# Choosing the oxygen pressure for an 8 h exchange

**Claim:** "Dissociation of O₂ limits the exchange, so its rate is proportional to pressure. One run at 1 Torr gives the time constant, and dividing it by 8 h gives the pressure in Torr."

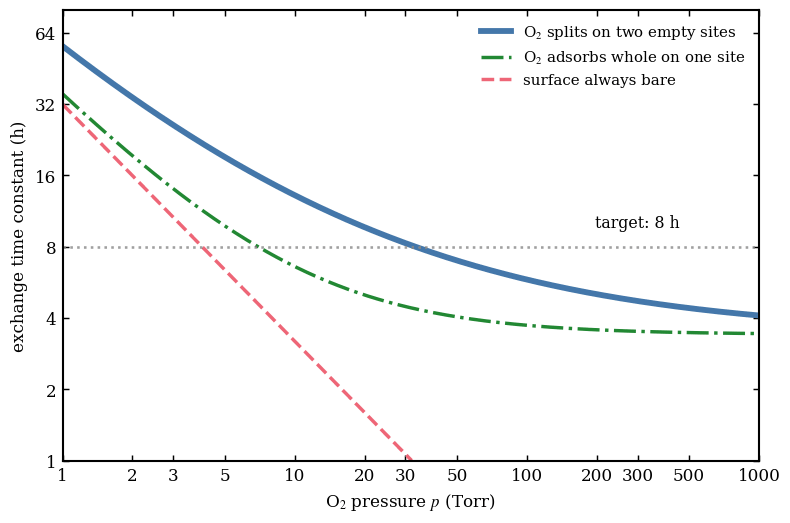

Try it on the solid blue curve. At 1 Torr it reads about 56 h, so the recipe prescribes 7 Torr. Above 7 Torr the curve stands near 16 h, twice the target. Adatoms already occupy part of the surface, and each molecule needs two empty neighbouring sites to split.

The setting to choose is where blue meets the dotted line. Read that pressure and compare it with 7 Torr: the sevenfold gain in speed costs far more than sevenfold pressure.

For a 4 h target, follow blue to the right edge: even 1000 Torr falls just short. Heat does better. At 150 Torr, a 10 K rise speeds up dissociation 1.76-fold, taking the time constant from 5.3 h to 3.0 h.

These settings are for a model 50 nm oxide film at 623 K, with chosen energies, non-interacting adatoms, and fast oxygen incorporation and diffusion. For a real film, measure at several pressures before fixing the anneal.